# Walk-off limit of cross-phase modulation

## The claim and the common ground

**Student:** A pump of peak power $P_0$ changes the index seen by a probe, so the probe's phase should grow in proportion to $P_0$ and to the length $L$ of the guide. Why should there be a ceiling?

**Lecturer:** Proportionality to $L$ requires a given slice of the probe to stay under the pump for the whole length. If the group velocities differ, the slice meets the pump over a limited distance. I claim that a pump pulse of energy $E_p$ that passes completely through a weak, co-polarised probe in a lossless guide leaves on it the peak phase

$$\Phi=\frac{2\gamma E_p}{|d|},\qquad d=\frac1{v_s}-\frac1{v_p},\tag{1}$$

and that further length widens the phase profile without raising it. Here $v_p$ and $v_s$ are the group velocities of pump and probe, and $\gamma$ is the nonlinear coefficient at the probe frequency.

**Student:** The sign of a phase depends on conventions. Which are yours?

**Lecturer:** The guide is uniform and runs from $z=0$ to $z=L$. Each wave, $j=p$ or $s$, is the real part of $A_j(z,t)\exp[i(\beta_jz-\omega_jt)]$ times a mode profile, scaled so that $|A_j|^2$ is the power. A rise in index then gives a positive phase. I write $\beta_{1j}=1/v_j$, so $d=\beta_{1s}-\beta_{1p}$ is positive when the pump is faster. The pump power at the entrance is $P(t)$. It vanishes outside the interval $-a<t<a$, and its time integral is $E_p$.

**Student:** Then justify the factor 2, and explain why $\gamma$ belongs to the probe when the pump supplies the power.

**Lecturer:** Take an instantaneous nonlinear polarisation $\epsilon_0\chi^{(3)}\mathcal E^3$ and two parallel fields, $\mathcal E=\mathcal E_p\cos\psi_p+\mathcal E_s\cos\psi_s$, whose phases $\psi_p$ and $\psi_s$ advance at different frequencies. Provided neither frequency is three times the other, two terms of the cube have a component at the probe frequency, namely $\mathcal E_s^3\cos^3\psi_s$ and $3\mathcal E_p^2\mathcal E_s\cos^2\psi_p\cos\psi_s$. The fundamental of $\cos^3\psi_s$ has weight $3/4$ and the mean of $\cos^2\psi_p$ is $1/2$, so the part at the probe frequency is

$$\tfrac34\left(\mathcal E_s^2+2\mathcal E_p^2\right)\mathcal E_s\cos\psi_s .$$

The pump acts on the probe with twice the weight with which the probe acts on itself. For a weak probe we drop $\mathcal E_s^2$ and write the index change as $\Delta n=2n_2I_p$, with $I_p$ the pump intensity and $n_2>0$ the Kerr coefficient.

Now use a scalar, weakly guiding model with $n_2$ uniform across the modes, and let $f_p$ and $f_s$ be the transverse intensity profiles, each normalised to unit integral. First-order perturbation theory changes the probe's propagation constant by $\omega_s/c$ times the average of $\Delta n$ weighted with $f_s$. Since $I_p=|A_p|^2f_p$,

$$\Delta\beta=2\gamma|A_p|^2,\qquad \gamma=\frac{n_2\omega_s}{cA_\times},\qquad \frac1{A_\times}=\iint f_pf_s\,\mathrm dx\,\mathrm dy .\tag{2}$$

The frequency is the probe's because it is the probe's wave number that converts an index change into a phase.

**Student:** The pump is strong, so it modulates its own phase. Doesn't that deform it?

**Lecturer:** Assume a slowly varying envelope, no loss, no group-velocity dispersion and no back-action from the probe. The pump envelope then obeys $(\partial_z+\beta_{1p}\partial_t)A_p=i\gamma_p|A_p|^2A_p$, with a real self-phase coefficient $\gamma_p$. Multiply by $A_p^*$ and add the complex conjugate. The right sides cancel, so the power travels rigidly:

$$|A_p(z,t)|^2=P(u),\qquad u=t-\beta_{1p}z .\tag{3}$$

The pump's phase does not enter Eq. (2). Equations (2) and (3) are the common starting point of both derivations.

## First route: follow one slice of the probe

**Student:** What equation does the probe obey?

**Lecturer:** Each frequency component of its mode amplitude obeys a Helmholtz equation in $z$, with squared wave number $\beta^2(\omega)$. For a small offset $\Omega=\omega-\omega_s$ this is $\beta_s^2+2\beta_s\beta_{1s}\Omega$, and the pump adds $2\beta_s\Delta\beta$ to first order. Insert the envelope form, drop $\partial_z^2A_s$ on the premise that the envelope varies slowly, and replace $\Omega$ by $i\partial_t$. The terms in $\beta_s^2$ cancel and leave

$$2i\beta_s\,\partial_zA_s+2i\beta_s\beta_{1s}\,\partial_tA_s+2\beta_s\Delta\beta\,A_s=0 .$$

Dividing by $2i\beta_s$ and using Eqs. (2) and (3) gives

$$(\partial_z+\beta_{1s}\partial_t)A_s=2i\gamma P(t-\beta_{1p}z)\,A_s .\tag{4}$$

Label a slice of the probe by its entry time, $\tau=t-\beta_{1s}z$. At fixed $\tau$ the left side is the derivative with respect to $z$, and the argument of the pump is $\tau+zd$. Each slice therefore obeys an ordinary differential equation, $\mathrm dA_s/\mathrm dz=2i\gamma P(\tau+zd)A_s$, whose solution at the exit is

$$A_s(L,\tau)=A_s(0,\tau)\,e^{i\phi(\tau)},\qquad \phi(\tau)=2\gamma\int_0^LP(\tau+zd)\,\mathrm dz .\tag{5}$$

The slice keeps its power and acquires the phase $\phi$.

**Student:** That is a non-negative function integrated over the length. It still looks as if it grows with $L$.

**Lecturer:** Change the variable to $u=\tau+zd$, so that $\mathrm dz=\mathrm du/d$:

$$\phi(\tau)=\frac{2\gamma}{d}\int_\tau^{\tau+Ld}P(u)\,\mathrm du .\tag{6}$$

For negative $d$ the prefactor and the order of the limits both change sign. In either case the phase is $2\gamma/|d|$ times the pump energy inside a time window of width $|d|L$. No window contains more than $E_p$, so $\phi\le\Phi$, with equality when the window covers the whole pulse. That covering is what complete passage means, and it proves the value in Eq. (1).

**Student:** Which slices have such a window?

**Lecturer:** For $d>0$ we need $\tau\le-a$ and $\tau+Ld\ge a$: the slice enters ahead of the pump and leaves behind it. For $d<0$ we need $\tau\ge a$ and $\tau-|d|L\le-a$: the slice enters behind the pump and overtakes it. In both cases such slices exist once $L$ reaches a length $L_c$, and they fill an interval of duration $T_{\rm flat}$:

$$L_c=\frac{2a}{|d|},\qquad T_{\rm flat}=|d|L-2a .\tag{7}$$

A probe pulse that lies inside this interval receives the uniform phase $\Phi$, whatever the shape of the pump.

**Student:** But the guide beyond $L_c$ is as nonlinear as the guide before it. Where does its effect go?

**Lecturer:** It goes to other slices. Integrate Eq. (5) over $\tau$ and exchange the order of integration. Each element of length contributes $2\gamma E_p\,\mathrm dz$, so

$$\int_{-\infty}^{\infty}\phi(\tau)\,\mathrm d\tau=2\gamma E_pL .\tag{8}$$

The area under the phase profile is proportional to $L$ at every length. Define the equivalent width $T_{\rm eq}$ as this area divided by the peak phase. For $L\ge L_c$ the peak is fixed at $\Phi$, so $T_{\rm eq}=|d|L$.

**Student:** Then match the group velocities. Equation (1) diverges, and a finite guide gives an infinite phase.

**Lecturer:** The length $L_c$ diverges too, so a finite guide ceases to satisfy the premise of complete passage. At fixed $L$, Eq. (5) tends to $2\gamma LP(\tau)$ as $d\to0$. It also gives $\phi\le2\gamma P_0L$ for any $d$. Your proportionality and my ceiling are two upper bounds on the same integral.

## Second route: count wave crests

**Student:** All of that rests on solving Eq. (4). Can you reach the result without the envelope equation, and without adding up phase along the guide?

**Lecturer:** Yes, by finding the probe's frequency from a conservation law. Launch a continuous probe of frequency $\omega_s$, and describe it by its total phase $\theta(z,t)$. Its local wave number is $k=\partial_z\theta$ and its local frequency is $\omega=-\partial_t\theta$. Write $k=\beta_s+K$ and $\omega=\omega_s+\Omega$. Equality of the mixed derivatives of $\theta$ gives

$$\partial_tK+\partial_z\Omega=0 .\tag{9}$$

This is a continuity equation for crests, whose density is $k/2\pi$ and whose flux is $\omega/2\pi$.

Next assume that the probe is locally a plane wave, which obeys the dispersion relation of the guide with the index it finds at that place and time. Without group-velocity dispersion this reads

$$K=\beta_{1s}\Omega+2\gamma P(u).\tag{10}$$

**Student:** A stationary medium conserves frequency, and a homogeneous one conserves wave number. With the pump present, yours is neither. What is conserved?

**Lecturer:** The medium is unchanged by a shift in time combined with the shift in position that follows the pump. Look for a steady pattern with the same symmetry, in which $K$ and $\Omega$ are functions of $u$. Then $\partial_t$ becomes $\mathrm d/\mathrm du$ and $\partial_z$ becomes $-\beta_{1p}\,\mathrm d/\mathrm du$, and Eq. (9) says that $K-\beta_{1p}\Omega$ is constant. In the probe light that has not yet met the pump both offsets vanish, so

$$K-\beta_{1p}\Omega=0 .\tag{11}$$

Equivalently, the Doppler-shifted frequency $\omega-v_pk$ is conserved: observers moving with the pump count crests at the same rate ahead of it, inside it and behind it.

Eliminating $K$ between Eqs. (10) and (11) leaves the algebraic equation $\Omega d+2\gamma P=0$, so

$$\Omega=-\frac{2\gamma}{d}\,P(u).\tag{12}$$

Inside the pump, the probe's frequency is displaced in proportion to the local pump power.

**Student:** Then the frequency returns to $\omega_s$ once the pump has gone. How can anything be left behind?

**Lecturer:** The count of crests is left behind. Stand at a fixed position and compare the probe with an undisturbed wave. The phase difference $\phi=\theta-\beta_sz+\omega_st$ obeys $\partial_t\phi=-\Omega$, so while the pump goes by it changes by

$$\phi_{\rm after}-\phi_{\rm before}=\frac{2\gamma}{d}\int_{-a}^{a}P(u)\,\mathrm du=\frac{2\gamma E_p}{d}.$$

If $d>0$, the light that arrives before the pump has not met it, so $\phi_{\rm before}=0$ and $\phi_{\rm after}=2\gamma E_p/d$. If $d<0$, the light that arrives after the pump has not yet caught up with it, so $\phi_{\rm after}=0$ and $\phi_{\rm before}=-2\gamma E_p/d$. In both cases the light that has crossed the pump carries $2\gamma E_p/|d|$, which is Eq. (1). The length of the guide has not entered the argument.

**Student:** That is my objection. Your steady pattern has no entrance, so it says nothing about the width. It also contradicts the source, which imposes $\Omega=0$ at $z=0$ even while the pump is entering.

**Lecturer:** Meeting that boundary condition supplies the width. Equations (9) and (10) are linear in $K$ and $\Omega$, so we may add a solution of the same equations with $P=0$. For such a free disturbance $K=\beta_{1s}\Omega$, and Eq. (9) makes it a function of $t-\beta_{1s}z$. It must cancel Eq. (12) at $z=0$, and this fixes it:

$$\Omega(z,t)=\frac{2\gamma}{d}\left[P(t-\beta_{1s}z)-P(t-\beta_{1p}z)\right].\tag{13}$$

There are two frequency lobes of opposite sign, each a copy of the pump shape with an area of magnitude $\Phi$. One is tied to the pump. The other is created at the entrance and travels with the probe. At the exit their centres are $|d|L$ apart, and for either sign of $d$ the earlier one is a red shift.

The red lobe raises the phase by $\Phi$ in total and the blue lobe lowers it by the same amount, so the phase cannot exceed $\Phi$. Each lobe lasts $2a$. When $|d|L\ge2a$ they do not overlap, and the phase stays at $\Phi$ during the gap $|d|L-2a$ between them. This reproduces Eq. (7): extra length moves the lobes apart and leaves their areas unchanged.

**Student:** Do the routes agree on the edges of the profile as well as on its top?

**Lecturer:** Differentiating Eq. (6) gives $-\partial_\tau\phi=(2\gamma/d)[P(\tau)-P(\tau+Ld)]$, which is Eq. (13) at $z=L$. Both phases vanish at early times, so the two profiles coincide.

## A model silicon nitride guide

**Student:** How is the ceiling approached for a definite pulse?

**Lecturer:** Take $P(u)=P_0\cos^2(\pi u/2a)$ for $|u|<a$, so that $E_p=P_0a$ and the full width at half maximum is $a$. This pulse is even and falls away from its centre, so the window in Eq. (6) collects the most energy when it is centred. With $\xi=L/L_c$, that window runs from $-a\xi$ to $a\xi$, and integration gives

$$\phi_{\max}=\Phi\left(\xi+\frac{\sin\pi\xi}{\pi}\right)\quad(\xi\le1),\qquad \phi_{\max}=\Phi\quad(\xi\ge1).\tag{14}$$

For small $\xi$ this reduces to $2\Phi\xi=2\gamma P_0L$.

Let the pump be at 1550 nm, with $E_p$ = 10 pJ and $a$ = 1 ps, and the probe at 1300 nm. For a model silicon nitride guide, assume $n_2$ = 2.5 × 10⁻¹⁹ m²/W, an overlap area $A_\times$ = 1 µm², and group indices $c/v_p$ = 2.00 and $c/v_s$ = 2.01. The following values belong to this model.

We obtain $\gamma$ = 1.21 W⁻¹m⁻¹, $d$ = 33.4 ps/m and $P_0$ = 10 W. Passage is complete beyond $L_c$ = 6.00 cm, and the ceiling is $\Phi$ = 0.724 rad.

| $L$ (cm) | $2\gamma P_0L$ (rad) | $\phi_{\max}$ (rad) | $T_{\rm eq}$ (ps) | $T_{\rm flat}$ (ps) |
|---|---|---|---|---|
| 1 | 0.242 | 0.236 | 1.02 | none |
| 3 | 0.725 | 0.593 | 1.22 | none |
| 10 | 2.42 | 0.724 | 3.34 | 1.34 |
| 20 | 4.83 | 0.724 | 6.67 | 4.67 |

In the last two rows the lobes are separate, and each reaches a frequency shift of magnitude $|\Omega|/2\pi$ = 115 GHz.

The exit phase $\phi$ from Eq. (6) is plotted against the entry time $\tau$ for the four lengths in the table, with $E_p$ = 10 pJ and $a$ = 1 ps held fixed. Below $L_c$ = 6.00 cm the peak rises with length, while the two longer guides share a flat top at $\Phi$ = 0.724 rad. Further length only extends that top toward earlier slices, which the faster pump overtakes farther along the guide.

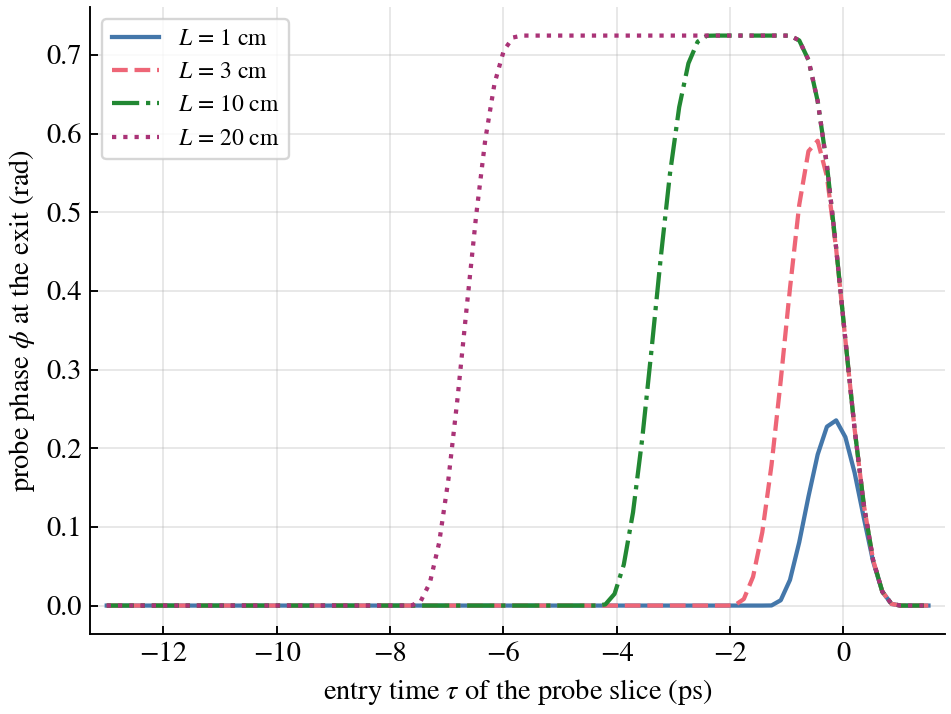

**Student:** So no length of this guide gives a phase of $\pi$, and compressing the pulse doesn't help either?

**Lecturer:** At fixed energy, compression shortens $L_c$ and steepens the edges, while $\Phi$ stays the same. A phase of $\pi$ needs an energy of at least $\pi|d|/2\gamma$, which is 43.4 pJ here. The other ways to raise the ceiling are a larger $\gamma$ and a smaller $|d|$.

## What each route assumes

**Student:** The agreement of two derivations cannot test a premise that they share. Which premises are those?

**Lecturer:** The main ones are these.

1. The guide is uniform, has neither linear nor nonlinear loss, and carries one mode at each frequency, with parallel polarisations.
2. The Kerr response is instantaneous and is taken to first order in $\Delta n$, in a scalar, weakly guiding model with $n_2$ uniform across the modes. Neither frequency is three times the other. The coefficient $\gamma$ is constant across the probe spectrum, and mixing products at other frequencies are omitted.
3. The probe is too weak to act on itself or on the pump.
4. Each wave has a slowly varying envelope and a single group velocity across its spectrum.
5. Passage is complete: $d\ne0$, $L\ge L_c$, and probe light is present in the interval of Eq. (7).

**Student:** And what is particular to the first route?

**Lecturer:** It uses the probe's envelope equation, Eq. (4). It accepts any input envelope, including a short or chirped probe pulse. It also uses no symmetry of the pump, because Eq. (5) needs just the pump power along the path of one slice.

The first premise can therefore be relaxed. Let the pump power decay as $e^{-\alpha z}P(u)$. The factor $e^{-\alpha z}$ enters the integral in Eq. (5), and the substitution $z=(u-\tau)/d$ gives, for a slice that crosses the whole pump,

$$\phi=\frac{2\gamma}{|d|}\,e^{-\alpha z_c}\int_{-a}^{a}P(u)\,e^{-\alpha u/d}\,\mathrm du,\qquad z_c=-\frac{\tau}{d}.\tag{15}$$

Here $z_c$ is the position at which the slice meets the pump centre. The phase of that slice is still independent of $L$, but the top of the profile slopes, because slices that meet the pump farther along find it weaker.

**Student:** A decaying pump is not a function of $u$, so it removes the symmetry behind Eq. (11). Does the second route allow anything in return?

**Lecturer:** It assumes that symmetry, a monochromatic input, and a probe that is locally a plane wave obeying a local dispersion relation. Linearity of that relation was needed for the superposition in Eq. (13), but Eq. (11) was obtained without it. We can therefore give the probe a group-velocity dispersion $\beta_2=\mathrm d^2\beta/\mathrm d\omega^2$, keeping the pump rigid and $\gamma$ constant. Adding $\beta_2\Omega^2/2$ to Eq. (10) and using Eq. (11) gives

$$\tfrac12\beta_2\Omega^2+\Omega d+2\gamma P=0 .$$

The root that vanishes with $P$ is

$$\Omega=-\frac{4\gamma P/d}{1+\sqrt{1-\eta P/P_0}},\qquad \eta=\frac{4\beta_2\gamma P_0}{d^2}.\tag{16}$$

The local difference of inverse group velocities is now $d+\beta_2\Omega=d\sqrt{1-\eta P/P_0}$. Passage on this branch requires that it not vanish anywhere in the pulse, which means $\eta<1$. Expanding Eq. (16) to first order in $\eta$ and integrating over time as before gives the phase left by the pump:

$$\Phi'=\frac{2\gamma}{|d|}\left[E_p+\frac{\eta}{4P_0}\int_{-a}^{a}P^2\,\mathrm du+\dots\right].\tag{17}$$

**Student:** So with dispersion the shape of the pump matters after all.

**Lecturer:** It enters through the integral of $P^2$. For the cosine-squared pulse that integral is $3P_0^2a/4$, so $\Phi'/\Phi=1+3\eta/16$ to first order. With an assumed $\beta_2$ = 0.1 ps²/m at the probe wavelength, the model guide has $\eta$ = 0.00434, and this term raises the phase by 0.081 percent. Setting $\alpha=0$ in Eq. (15) or $\beta_2=0$ in Eq. (17) returns $2\gamma E_p/|d|$, in which the pump pulse enters through its energy and the length does not appear.